## Question

A thermal oxide mask on silicon is baked in hydrogen at 1150 °C. The hydrogen pressure is $p=$ 1 atm and the background water pressure is $w=$ 10⁻⁵ atm. The oxide reacts by

$$\mathrm{SiO_2(s)+H_2(g)\rightleftharpoons SiO(g)+H_2O(g)}.$$

Predict the sign and size of the change in the equilibrium SiO pressure $x$ when

- **A.** $w$ is raised tenfold;
- **B.** $p$ is quartered at fixed $w$, with argon replacing the hydrogen;
- **C.** the total pressure is lowered so that $p$ and $w$ are both quartered;
- **D.** the bake is cooled to 1100 °C at fixed $p$ and $w$.

**Premises.** The gases are ideal, the oxide is pure, and argon does not react. The incoming gas holds no SiO, and this reaction is the only source of SiO and of additional water. The pressure $p$ is held fixed during the reaction. $K$ carries the unit of pressure (standard pressure 1 atm). The model assumes $K=$ 10⁻¹⁰ atm at 1150 °C and a constant reaction enthalpy $\Delta H=$ 500 kJ/mol.

## Solution

**Equilibrium.** Each SiO molecule forms with one water molecule, so the water pressure becomes $w+x$:

$$K=\frac{x(w+x)}{p}\quad\Rightarrow\quad x=\frac{-w+\sqrt{w^2+4Kp}}{2}.$$

The other root is negative. In dry gas $x\to\sqrt{Kp}$; for $w\gg\sqrt{Kp}$, $x\to Kp/w$.

**Reasoning.** Taking the logarithm of $x(w+x)=Kp$ and differentiating gives

$$\frac{\partial\ln x}{\partial\ln (Kp)}=\frac{w+x}{w+2x},\qquad \frac{\partial\ln x}{\partial\ln w}=-\frac{w}{w+2x}.$$

For positive $w$ and $x$, the first lies between 1/2 and 1, the second between −1 and 0. Integrating over each change bounds the ratio of new to old $x$.

- **A.** Added water drives the reaction back. $x$ falls, to between 1/10 and 1 of its old value.
- **B.** Less hydrogen gives less SiO. The ratio lies between 1/4 and 1/2.
- **C.** The two effects oppose each other. The exponents add to $x/(w+2x)$, which lies between 0 and 1/2, so $x$ falls, but to no less than 1/2.
- **D.** The reaction is endothermic, so cooling lowers $K$. With $T$ in kelvin, the Celsius temperature plus 273.15,

$$\frac{K_2}{K_1}=\exp\!\left[-\frac{\Delta H}{R}\left(\frac1{T_2}-\frac1{T_1}\right)\right].$$

This equals 0.215. The ratio of SiO pressures lies between this value and its square root, 0.463.

**Calculation.** The starting value is $x_0=$ 6.18 × 10⁻⁶ atm. Inserting the changed quantities into the root gives:

| Change | New $x$ (atm) | $x/x_0$ |
|---|---:|---:|
| A: more water | 9.90 × 10⁻⁷ | 0.160 |
| B: less hydrogen | 2.07 × 10⁻⁶ | 0.335 |
| C: lower total pressure | 3.90 × 10⁻⁶ | 0.632 |
| D: cooler bake | 1.82 × 10⁻⁶ | 0.294 |

All four ratios lie within the predicted bounds. Among these changes, the tenfold rise in water lowers $x$ most.

The plot below shows $x$ against the background water pressure $w$ at 1150 °C and $p=$ 1 atm, together with the dry and wet limits. The starting point lies where the two limits meet, and there the full result is below both. Change A moves the system close to the wet limit, where $x$ falls nearly as $1/w$.

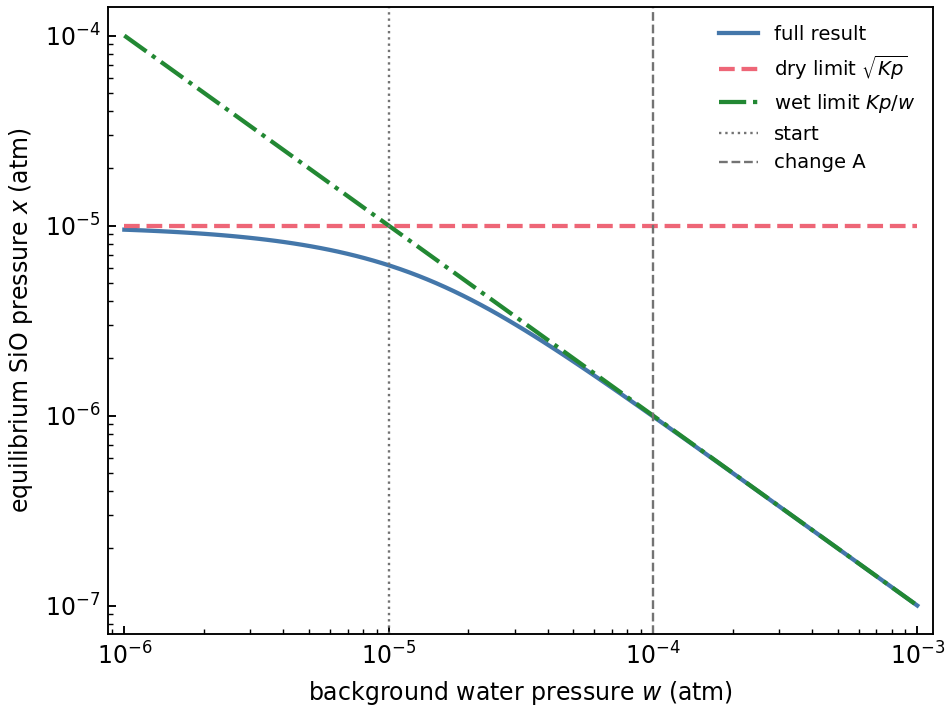

In C the SiO pressure falls, yet $x/p$ rises by a factor of 2.53, because $p$ falls more than $x$.

**Consequence for the mask.** A gas volume $V$ brought to equilibrium consumes $n=xV/(RT)$ moles of $\mathrm{SiO_2}$. At fixed $V$ and $T$, change A therefore reduces the oxide consumed to 0.160 of its former amount: background water suppresses the reduction.